# Colburn's transfer-unit formula for a scrubber, with notes in the margin

> For dilute countercurrent absorption with $y^*=mx$ and $A=L/(mG)\neq 1$,
>
> $$N_{OG}=\frac{1}{1-1/A}\,\ln\!\left[\left(1-\frac1A\right)\frac{y_1-mx_2}{y_2-mx_2}+\frac1A\right],\qquad Z=H_{OG}N_{OG}.$$
>
> For $A\to\infty$ and $x_2=0$ this becomes $N_{OG}=\ln(y_1/y_2)$.

The notes take the statement phrase by phrase, for SO₂ absorbed in a liquor whose pH is held fixed.

## Beside "countercurrent": ends and directions

Index 1 marks the bottom of the packing, where the gas enters and the liquor leaves. Index 2 marks the top, where the gas leaves and the liquor enters. The depth $z$ is measured downward from the top, so $z=0$ at end 2 and $z=Z$ at end 1.

The column is steady and isothermal, at uniform pressure. Both phases move in plug flow: $x$ and $y$ depend on $z$ alone, and there is no mixing along the axis. $G$ and $L$ are molar fluxes per unit of column cross-section, both counted positive.

## Beside "dilute": what is held constant

Let $y$ be the mole fraction of SO₂ in the gas and $G'$ the flux of the other gases, which are not transferred. The upward flux of SO₂ is $G'y/(1-y)$, and its differential is

$$d\!\left(\frac{G'y}{1-y}\right)=\frac{G'\,dy}{(1-y)^2}.$$

"Dilute" means that $1-y$ is replaced by 1, here and in the gas-film rate law below. Then $G=G'$ is constant and the differential is $G\,dy$. Since $y\le y_1$ in an absorber, the factor dropped from this balance lies between 1 and $1/(1-y_1)^2$.

For the liquor, let $c_T$ be the concentration of all dissolved sulfur(IV), $C_L$ a fixed reference molar concentration of the liquor, and $q$ its constant volume flux. Define

$$x=\frac{c_T}{C_L},\qquad L=C_L\,q .$$

The downward flux of sulfur(IV) is then $q\,c_T=Lx$. With this convention, dissociation does not alter $L$ or $x$, because $c_T$ counts sulfur atoms and not ions.

## Beside "$y^*=mx$": why a fixed pH gives a straight line

The model counts three dissolved forms: SO₂(aq), HSO₃⁻ and SO₃²⁻. Sulfur(IV) is neither oxidised nor precipitated. With $h=[\mathrm{H^+}]$ and constants written in concentrations,

$$K_1=\frac{h[\mathrm{HSO_3^-}]}{[\mathrm{SO_2(aq)}]},\qquad K_2=\frac{h[\mathrm{SO_3^{2-}}]}{[\mathrm{HSO_3^-}]},\qquad [\mathrm{SO_2(aq)}]=S\,P\,y^* .$$

$S$ is the solubility constant of molecular SO₂, $P$ the total pressure, and $y^*$ the gas composition in equilibrium with the liquor. The convention for pH is $h=10^{-\mathrm{pH}}c^\circ$ with $c^\circ=1$ mol/L.

The first two relations give $[\mathrm{HSO_3^-}]=(K_1/h)[\mathrm{SO_2(aq)}]$ and $[\mathrm{SO_3^{2-}}]=(K_1K_2/h^2)[\mathrm{SO_2(aq)}]$. Adding the three forms yields

$$c_T=S\,P\,y^*\,\Phi,\qquad \Phi=1+\frac{K_1}{h}+\frac{K_1K_2}{h^2}.$$

Insert $c_T=C_Lx$ and solve for $y^*$:

$$y^*=mx,\qquad m=\frac{C_L}{S\,P\,\Phi}.$$

"Strongly buffered" enters as the premise that $h$ has one value throughout the liquor. Then $\Phi$ and $m$ are constants. If $h$ rose as SO₂ was absorbed, $\Phi$ would fall with $x$, and the equilibrium relation would be a curve.

The buffer has to take up the protons that dissociation releases: one for each HSO₃⁻ and two for each SO₃²⁻. Per mole of absorbed sulfur(IV) at fixed $h$ this is

$$\nu=\frac{K_1/h+2K_1K_2/h^2}{\Phi}.$$

## Beside the rate law: why total sulfur(IV) may drive the transfer

Molecular SO₂ crosses the interface, yet $x$ counts all three forms. This needs a justification in the liquid film.

Take a plane, steady film of thickness $\delta$. The dissociation reactions are at equilibrium at each point, the pH equals that of the bulk, and the species move by Fickian diffusion with constant diffusivities $D_j$. Each form is then a fixed fraction $f_j$ of $c_T$, since the fractions depend on $h$ alone. With $s$ the distance from the interface, the total flux is

$$J=-\sum_j D_j\frac{dc_j}{ds}=-\bar D\,\frac{dc_T}{ds},\qquad \bar D=\sum_j f_jD_j .$$

The reactions convert the forms into one another but conserve sulfur, so $J$ does not vary across the film, and $c_T$ is linear in $s$. With $x_i$ at the interface and $x$ in the bulk,

$$J=k_x(x_i-x),\qquad k_x=\frac{C_L\bar D}{\delta}.$$

On the gas side, $J=k_y(y-y_i)$. At the interface there is equilibrium, $y_i=mx_i$. Split the overall difference at the interface:

$$y-mx=(y-y_i)+m(x_i-x)=J\left(\frac1{k_y}+\frac m{k_x}\right).$$

Let $a$ be the interfacial area per volume of packing. The transfer rate per volume is therefore

$$Ja=K_ya\,(y-mx),\qquad \frac1{K_ya}=\frac1{k_ya}+\frac m{k_xa}.$$

The coefficients $k_ya$ and $k_xa$ are taken as constant along the column. With $m$ constant, $K_ya$ is constant too.

## Beside the balances: where the signs come from

Consider a slice between $z$ and $z+dz$. Gas enters it from below, at $z+dz$, and leaves at $z$. Its loss of SO₂ equals the transfer:

$$G\,[\,y(z+dz)-y(z)\,]=K_ya\,(y-mx)\,dz .$$

Liquor enters at $z$ and leaves at $z+dz$. Its gain equals the same transfer:

$$L\,[\,x(z+dz)-x(z)\,]=K_ya\,(y-mx)\,dz .$$

Dividing by $dz$ gives

$$G\frac{dy}{dz}=K_ya\,(y-mx),\qquad L\frac{dx}{dz}=K_ya\,(y-mx).$$

Both right-hand sides carry a plus sign, because both compositions rise with depth when $y>mx$.

## Beside "$A$": the operating line

The two balances give $L\,dx=G\,dy$. Integration from the top yields

$$x=x_2+\frac GL\,(y-y_2).$$

Multiply by $m$ and use $mG/L=1/A$:

$$mx=mx_2+\frac{y-y_2}{A}.$$

Thus $1/A$ is the rise of the equilibrium value $mx$ per unit rise of $y$ on the way down the column.

## Beside the driving force: it cannot change sign

Write $d=y-mx$. From the two differential equations,

$$\frac{dd}{dz}=\frac{K_ya}{G}\left(1-\frac{mG}{L}\right)d=\frac{K_ya}{G}\left(1-\frac1A\right)d .$$

With $d_2=y_2-mx_2$ at the top, the solution is

$$d(z)=d_2\exp\!\left[\left(1-\frac1A\right)\frac{K_ya}{G}\,z\right].$$

The premise $y_2>mx_2$ makes $d_2$ positive, so $d$ is positive at every depth of a column of finite height. Hence $y$ rises strictly with $z$ and may replace $z$ as the integration variable.

## Beside "$Z=H_{OG}N_{OG}$": why the height factors

Separate the gas balance and integrate over the packing:

$$Z=\int_0^Z dz=\frac{G}{K_ya}\int_{y_2}^{y_1}\frac{dy}{y-mx}.$$

The prefactor leaves the integral because $G$ and $K_ya$ are constant. The two factors are named

$$H_{OG}=\frac{G}{K_ya},\qquad N_{OG}=\int_{y_2}^{y_1}\frac{dy}{y-mx}.$$

$H_{OG}$ is a length, and $N_{OG}$ is a pure number.

## Beside the logarithm: the integral in full

Shift the gas composition by the value in equilibrium with the entering liquor: $u=y-mx_2$. Then $y-y_2=u-u_2$ and $dy=du$. The operating line gives

$$y-mx=u-\frac{u-u_2}{A}=\left(1-\frac1A\right)u+\frac{u_2}{A}.$$

For $A\neq1$ the coefficient of $u$ is not zero, and

$$N_{OG}=\int_{u_2}^{u_1}\frac{du}{(1-1/A)u+u_2/A}
=\frac{1}{1-1/A}\,\ln\frac{(1-1/A)u_1+u_2/A}{(1-1/A)u_2+u_2/A}.$$

The denominator inside the logarithm is $u_2$, since its two terms in $1/A$ cancel. Division by $u_2$ yields

$$N_{OG}=\frac{1}{1-1/A}\,\ln\!\left[\left(1-\frac1A\right)\frac{u_1}{u_2}+\frac1A\right].$$

With $u_1=y_1-mx_2$ and $u_2=y_2-mx_2$ this is the formula at the head of these notes.

## Beside the bracket: its meaning and its sign

The numerator before the division was $y-mx$ at the bottom, and the denominator was $y-mx$ at the top. The bracket is thus the ratio of the two end driving forces:

$$\left(1-\frac1A\right)\frac{u_1}{u_2}+\frac1A=\frac{y_1-mx_1}{y_2-mx_2}=\frac{d_1}{d_2}.$$

For $A>1$ both terms on the left are positive, so each target $y_2$ with $mx_2<y_2<y_1$ gives a finite $N_{OG}$. For $A<1$ the first term is negative, and the bracket is positive when

$$\frac{y_1-mx_2}{y_2-mx_2}<\frac{1}{1-A}.$$

As the left side approaches this bound, $d_1$ tends to zero, the logarithm tends to $-\infty$, and its prefactor is negative. $N_{OG}$ then grows without limit: a specification at or beyond the bound is out of reach at any height.

Subtracting the end driving forces gives $d_1-d_2=(1-1/A)(y_1-y_2)$. Eliminating $1-1/A$ turns the formula into

$$N_{OG}=\frac{y_1-y_2}{(d_1-d_2)/\ln(d_1/d_2)},$$

which is the composition change divided by the logarithmic mean of the end driving forces.

## Beside "$A\neq1$": the missing case

Put $\varepsilon=1-1/A$ and $r=u_1/u_2$. The bracket is $\varepsilon r+1-\varepsilon=1+\varepsilon(r-1)$, so

$$N_{OG}=\frac{\ln[1+\varepsilon(r-1)]}{\varepsilon}\;\longrightarrow\; r-1=\frac{y_1-y_2}{y_2-mx_2}\qquad(\varepsilon\to0).$$

The integral agrees: at $A=1$ its integrand is the constant $1/u_2$, over an interval of length $u_1-u_2=y_1-y_2$.

The ratio $r=u_1/u_2$ is plotted on a logarithmic scale against $N_{OG}$, with $A$ held fixed along each curve. The curve for $A=1$, which is $r=1+N_{OG}$, runs between those for larger and smaller $A$. For $A=1/2$ the ratio levels off at the bound $1/(1-A)=2$, whereas for $A=2$ and $A=5$ it keeps climbing, faster for the larger $A$.

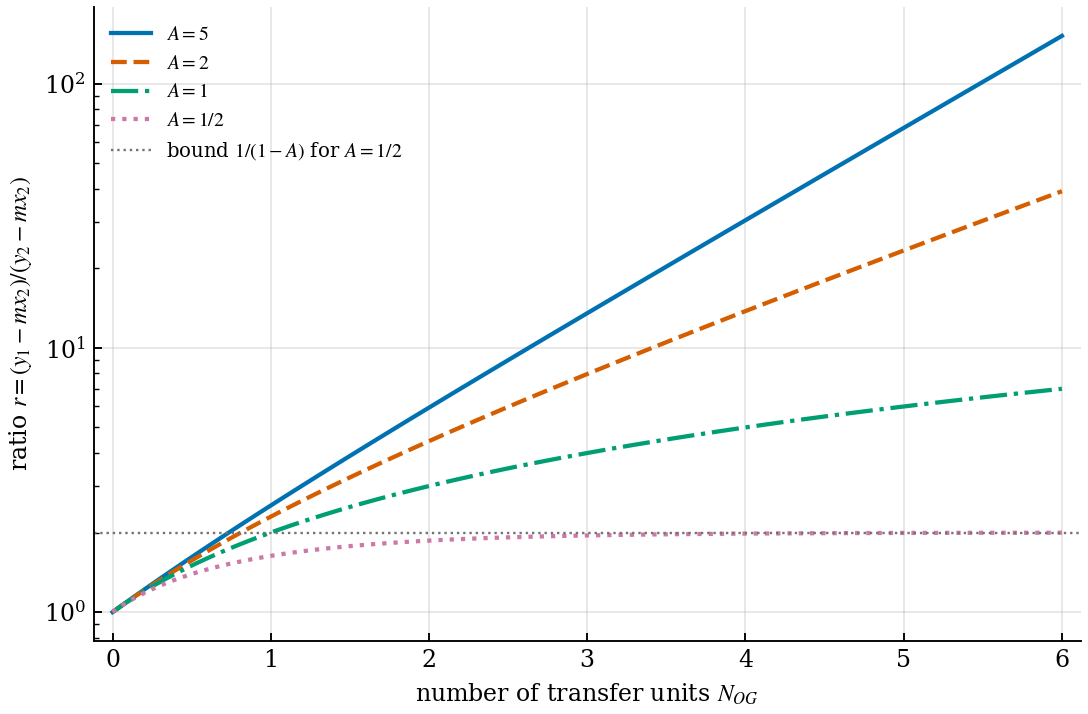

## Beside "$A\to\infty$": two separate simplifications

Hold $y_1$, $y_2$ and $mx_2$ fixed and let $1/A\to0$. The prefactor tends to 1 and the bracket to $u_1/u_2$:

$$N_{OG}\to\ln\frac{y_1-mx_2}{y_2-mx_2}.$$

A large $A$ removes the rise of $mx$ along the column, but not its starting value $mx_2$. Setting $x_2=0$ removes that as well and leaves $\ln(y_1/y_2)$.

The simplified value is a lower bound. Since $x\ge0$, the driving force satisfies $y-mx\le y$, and therefore

$$N_{OG}=\int_{y_2}^{y_1}\frac{dy}{y-mx}\;\ge\;\int_{y_2}^{y_1}\frac{dy}{y}=\ln\frac{y_1}{y_2}.$$

## Beside the whole: SO₂ in buffered liquor at pH 5

An exhaust stream at 100 kPa carries 200 ppm of SO₂ by mole and is to leave with 10 ppm. The liquor is recirculated and enters with $x_2=$ 10⁻⁴. The fluxes are $G=$ 40 mol/(m² s) and $L=$ 40 mol/(m² s).

The liquor is a model with these assumed parameters:

- solubility constant $S=$ 0.01 mol/(m³ Pa)
- dissociation constants $K_1=$ 10 mol/m³ and $K_2=$ 10⁻⁴ mol/m³
- reference concentration $C_L=$ 55000 mol/m³

The packing has the assumed coefficients $k_ya=$ 100 mol/(m³ s) and $k_xa=$ 275 mol/(m³ s). The results below belong to this model.

**Equilibrium.** At pH 5, $h=$ 0.0100 mol/m³ and $\Phi=$ 1011. This gives $m=$ 0.0544 and $A=L/(mG)=$ 18.4. The entering liquor is in equilibrium with gas of $mx_2=$ 5.44 ppm, which lies below the outlet target, as required.

**Transfer units.** The shifted ratio is $(y_1-mx_2)/(y_2-mx_2)=$ 42.7, and the bracket is 40.4. Three versions of the formula compare as follows.

| Premise | $N_{OG}$ |
|---|---|
| $x_2$ and $A$ as stated | 3.91 |
| $x_2=0$, $A$ as stated | 3.11 |
| $x_2=0$, $A\to\infty$ | 3.00 |

In this case the load of the entering liquor raises $N_{OG}$ more than the finite $A$ does.

**Height.** The film resistances combine to $K_ya=$ 98.1 mol/(m³ s), with 1.9 percent of the resistance in the liquid film. Hence $H_{OG}=$ 0.408 m, and the packed height is

$Z=H_{OG}N_{OG}=$ 1.60 m.

**Premises in numbers.** The factor dropped as "dilute" in the gas balance differs from 1 by at most 0.040 percent. The liquor leaves with $x_1=$ 2.90 × 10⁻⁴. On its way down, the buffer takes up $\nu C_L(x_1-x_2)=$ 10.5 mol of protons per m³ of liquor while holding the pH at 5.